\section*{Terminal speed of the ion jet from a cathode spot}

I want the speed that the ions of a cathode-spot jet reach far from the cathode, expressed through the electron temperature at the sonic point. My premises are cold ions of mass $m_i$ (no ion pressure), electrons without inertia, quasi-neutrality, no magnetic force, and charge states that stay fixed during the expansion. $T_e$ is the electron temperature, $k$ the Boltzmann constant, $e$ the positive elementary charge, and $x$ points away from the cathode.

\subsection*{Problem 1: one momentum equation for a mixture of charge states}

The ions have densities $n_z$ in the charge states $z$, and collisions between them enforce a common velocity $v$. Which charge enters the equation of motion?

\textbf{Solution.} I define the total ion density and the mean charge by
\begin{equation}
n=\sum_z n_z,\qquad Q=\frac{1}{n}\sum_z z\,n_z .
\end{equation}
Quasi-neutrality then gives $n_e=Qn$. Friction between charge states cancels when I sum over all ions. With $E$ the electric field and $f$ the friction force per volume that the ions exert on the electrons, the two force balances are
\begin{equation}
m_i n\left(\partial_t v+v\,\partial_x v\right)=Q e n E-f,\qquad
0=-\partial_x p_e-e n_e E+f .
\label{eq:two}
\end{equation}
I add them. The field terms cancel because $n_e=Qn$, and the friction terms cancel by Newton's third law:
\begin{equation}
m_i n\left(\partial_t v+v\,\partial_x v\right)=-\partial_x p_e,\qquad p_e=Q n k T_e .
\label{eq:mom}
\end{equation}
The electron pressure drives the ions, and the distribution over charge states enters through its mean $Q$.

\subsection*{Problem 2: the adiabatic law and the sound speed}

The electrons exchange no heat. How does $T_e$ follow the density, and how fast does a small disturbance travel?

\textbf{Solution.} An electron with three translational degrees of freedom carries the mean thermal energy $\tfrac32 kT_e$. Without heat exchange, this energy changes by the compression work per electron:
\begin{equation}
\tfrac32\,k\,dT_e=-p_e\,d\!\left(\frac{1}{n_e}\right)=kT_e\,\frac{dn_e}{n_e}.
\end{equation}
Hence $T_e\propto n_e^{2/3}$. I write this as $T_e\propto n^{\gamma-1}$ with $\gamma=5/3$, using the fixed $Q$, and keep $\gamma>1$ general in the algebra. The pressure is then $p_e\propto n^{\gamma}$.

Now I disturb a uniform plasma at rest, of density $n_0$, by $n_1$ and $v_1$, both proportional to $\exp[i(\kappa x-\omega t)]$. Let $c_s^2=(1/m_i)\,dp_e/dn$. Continuity and equation \eqref{eq:mom} become, to first order,
\begin{equation}
-i\omega n_1+i\kappa n_0v_1=0,\qquad
-i\omega n_0v_1+i\kappa c_s^2n_1=0 .
\end{equation}
A nonzero solution requires a vanishing determinant, which gives $\omega^2=c_s^2\kappa^2$. So $c_s$ is the speed of sound, and the adiabatic law makes it
\begin{equation}
c_s^2=\frac{\gamma p_e}{m_i n}=\frac{\gamma Q k T_e}{m_i}.
\label{eq:cs}
\end{equation}
The inertia is that of the ions and the pressure that of the electrons.

\subsection*{Problem 3: what happens beyond the sonic point}

The steady jet fills a cross-section $A(x)$ that grows outward. It reaches $v=c_s$ at the sonic surface, where I let the heating end, and it continues on the supersonic branch. Does it keep accelerating?

\textbf{Solution.} Conservation of ions means that $nvA$ is constant, so
\begin{equation}
\frac{n'}{n}=-\frac{v'}{v}-\frac{A'}{A}.
\label{eq:cont}
\end{equation}
The steady form of \eqref{eq:mom} is $vv'=-c_s^2\,n'/n$. I insert \eqref{eq:cont}, divide by $c_s^2$ and define the Mach number $M=v/c_s$:
\begin{equation}
\left(M^2-1\right)\frac{v'}{v}=\frac{A'}{A}.
\label{eq:area}
\end{equation}
For $M>1$ and $A'>0$ the velocity rises. Equation \eqref{eq:cont} then makes the density fall, and $c_s$ falls with it. Therefore $M$ grows, and a jet that has become supersonic remains so and keeps accelerating.

\subsection*{Problem 4: the energy integral}

I need a relation between $v$ and $c_s$ that does not contain the shape of the jet.

\textbf{Solution.} Since $c_s^2\propto n^{\gamma-1}$, I have
\begin{equation}
c_s^2\,\frac{n'}{n}=\frac{d}{dx}\left(\frac{c_s^2}{\gamma-1}\right).
\end{equation}
The steady momentum equation is thus a total derivative, and its integral is
\begin{equation}
\frac{v^2}{2}+\frac{c_s^2}{\gamma-1}=\text{constant}.
\label{eq:bern}
\end{equation}
A star marks values at the sonic surface. There $v=c_s=c_*$, which fixes the constant:
\begin{equation}
\frac{v^2}{2}+\frac{c_s^2}{\gamma-1}
=c_*^2\left(\frac12+\frac1{\gamma-1}\right)
=\frac{\gamma+1}{2(\gamma-1)}\,c_*^2 .
\label{eq:const}
\end{equation}

\subsection*{Problem 5: the terminal speed}

What is $v$ when $A$ has grown without bound?

\textbf{Solution.} By Problem 3, $v$ stays at or above $c_*$. With $nvA$ constant and $A\to\infty$, the density must go to zero. Then $c_s^2\propto n^{\gamma-1}$ also goes to zero, because $\gamma>1$. Equation \eqref{eq:const} leaves
\begin{equation}
v_\infty=c_*\sqrt{\frac{\gamma+1}{\gamma-1}},\qquad
c_*=\sqrt{\frac{\gamma QkT_{e*}}{m_i}} .
\label{eq:vinf}
\end{equation}
For $\gamma=5/3$ the root is $\sqrt{4}=2$, so
\begin{equation}
v_\infty=2c_* .
\end{equation}
The temperature in this formula belongs to the sonic surface. If I know $v$ and $c_s$ at a station farther out, equation \eqref{eq:bern} tells me to use $v_\infty^2=v^2+2c_s^2/(\gamma-1)$ instead.

The kinetic energy per ion follows from \eqref{eq:vinf}:
\begin{equation}
\frac{m_iv_\infty^2}{2}=\frac{\gamma(\gamma+1)}{2(\gamma-1)}\,QkT_{e*}
=\frac{10}{3}\,QkT_{e*}\quad\text{for }\gamma=\frac53 .
\label{eq:ekin}
\end{equation}
One quarter of it is present at the sonic surface, since $c_*^2/v_\infty^2=1/4$. The expansion supplies the other three quarters.

\subsection*{Problem 6: the distance needed}

The jet fills a cone of fixed solid angle, so that $A\propto r^2$, with the sonic surface at $r_*$. At what radius does it reach a given fraction of $v_\infty$?

\textbf{Solution.} Let $w=v/c_*$. Equation \eqref{eq:const} gives
\begin{equation}
\frac{T_e}{T_{e*}}=\frac{c_s^2}{c_*^2}=\frac{(\gamma+1)-(\gamma-1)w^2}{2}.
\end{equation}
The density ratio is this expression to the power $1/(\gamma-1)$, and conservation of ions gives $A/A_*=n_*/(nw)$. For $\gamma=5/3$ I obtain
\begin{equation}
\frac{T_e}{T_{e*}}=\frac{4-w^2}{3},\qquad
\left(\frac{r}{r_*}\right)^2=\frac1w\left(\frac{3}{4-w^2}\right)^{3/2}.
\label{eq:rad}
\end{equation}
The fraction of the terminal speed is $w/2$, so I insert $w=2v/v_\infty$.

The start of the curve needs a check, because \eqref{eq:area} has $M=1$ but $A'>0$ there. Expanding $\ln(A/A_*)$ about $w=1$ for general $\gamma$, I find a vanishing first derivative and the second derivative $\gamma+1$. To leading order
\begin{equation}
w-1=2\sqrt{\frac{\ln(r/r_*)}{\gamma+1}} .
\end{equation}
The speed therefore leaves $c_*$ continuously, with an infinite slope on the outer side. This slope comes from ending the heating sharply at the sonic surface. It does not affect $v_\infty$, which follows from the integrated equation.

The radius $r/r_*$ at which the jet reaches a given fraction $v/v_\infty$ of its terminal speed is plotted for a cone of fixed solid angle and $\gamma=5/3$. The curve starts flat at the sonic surface, where $v/v_\infty=1/2$, which is the infinite slope of the speed seen with the axes exchanged. It then steepens toward the terminal speed, so that equal gains in speed take ever longer distances.

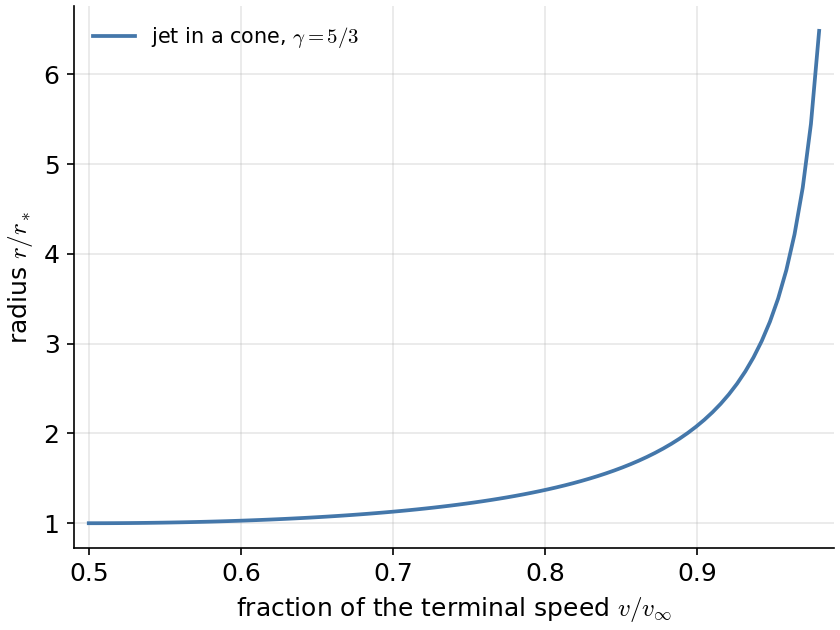

\subsection*{Problem 7: the potential that accelerates the ions}

For this problem I also drop the friction $f$ between electrons and ions. What potential drop lies between the sonic surface and the far field?

\textbf{Solution.} With $E=-\phi'$ and $f=0$, the electron balance in \eqref{eq:two} reads $e\phi'=p_e'/n_e$. I integrate from the far field, where $n_e=0$, to the sonic surface, with $s=n_e/n_{e*}$ and $p_e=n_{e*}kT_{e*}s^\gamma$:
\begin{equation}
e(\phi_*-\phi_\infty)=kT_{e*}\int_0^1\gamma s^{\gamma-2}\,ds
=\frac{\gamma}{\gamma-1}\,kT_{e*}.
\label{eq:phi}
\end{equation}
The potential falls outward and accelerates positive ions away from the cathode. The field does the work $Qe(\phi_*-\phi_\infty)=m_ic_*^2/(\gamma-1)$ per ion, averaged over the charge states. Adding the initial $m_ic_*^2/2$ reproduces \eqref{eq:ekin}.

\subsection*{Problem 8: the aluminium arc}

An aluminium arc has the mean ion charge $Q=$ 1.7. I take the ion mass as 26.98 amu and an assumed electron temperature at the sonic surface of $kT_{e*}=$ 3 eV. Find the terminal speed, the ion energy and the potential drop for $\gamma=5/3$, and follow the approach to the terminal speed.

\textbf{Solution.} Equation \eqref{eq:cs} gives the sonic speed
\begin{equation}
c_*=\sqrt{\frac{5QkT_{e*}}{3m_i}},
\end{equation}
which is 5.51 km/s. Doubling it, I get
\begin{equation}
v_\infty=2\sqrt{\frac{5QkT_{e*}}{3m_i}},
\end{equation}
or 11.0 km/s. The directed energy from \eqref{eq:ekin} is 17 eV per ion. The potential drop from \eqref{eq:phi}, with its added premise of no electron--ion friction, is 7.50 V.

Equation \eqref{eq:rad} gives the approach in a cone of fixed solid angle:

\begin{center}
\begin{tabular}{cccc}
\hline
$v/v_\infty$ & $v$ (km/s) & $r/r_*$ & $kT_e$ (eV)\\
\hline
0.8 & 8.82 & 1.37 & 1.44\\
0.9 & 9.92 & 2.09 & 0.760\\
0.95 & 10.5 & 3.35 & 0.390\\
\hline
\end{tabular}
\end{center}

These numbers belong to the model with the assumed temperature. At fixed $Q$ and $m_i$ the speed scales as $\sqrt{T_{e*}}$, so a sonic temperature four times as high doubles every speed in the table.

The mean charge enters in the same way. If I raise $Q$ from 1.7 to 1.8 at fixed $T_{e*}$, then $v_\infty$ rises by the factor $\sqrt{(Q+\Delta Q)/Q}$ with $\Delta Q=$ 0.1, an increase of 2.9 percent. The ion energy is proportional to $Q$ and rises by 5.9 percent.